A stress sensor reflects parallel laser beams, a distance $s$ apart, from a wafer and reads its curvature from the spot spacing on a camera. Take a spherical wafer, concave toward the light, with curvature of size $\kappa$ and small slopes.

In the plane of incidence, neighbouring beams land $s/\cos\alpha$ apart, so the surface slopes there differ by $\kappa s/\cos\alpha$. Reflection doubles this angle. The beams close their gap $s$ after

$$L_{\rm in}=\frac{\cos\alpha}{2\kappa}.$$

In a perpendicular row, they land only $s$ apart, and a sideways tilt turns just the beam's component along the normal, $\cos\alpha$. Hence

$$L_{\perp}=\frac{1}{2\kappa\cos\alpha}.$$

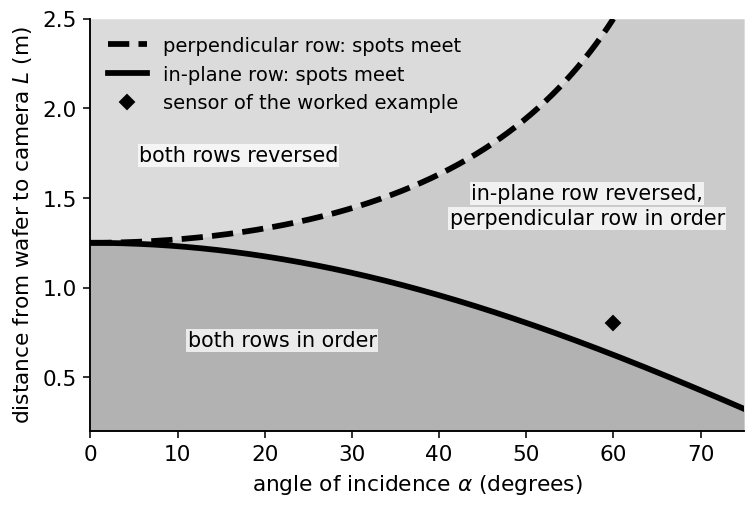

At $\alpha=0$ the two rows are equivalent. The height where the curves join is $1/(2\kappa)$, which gives you this wafer's curvature.

Now drop from the diamond to the solid curve. The signed spot spacing is $s(1-L/L_{\rm in})$, here about $-0.3s$: the spots have crossed. Software that records $+0.3s$ finds a change from flat of $-0.7s$ instead of $-1.3s$, and so reports roughly half the true curvature.

Moving the camera closer restores the order. So does a smaller angle: go left from the diamond to find where. Both reduce $L/L_{\rm in}$, which is also the fractional signal, so range is bought with sensitivity.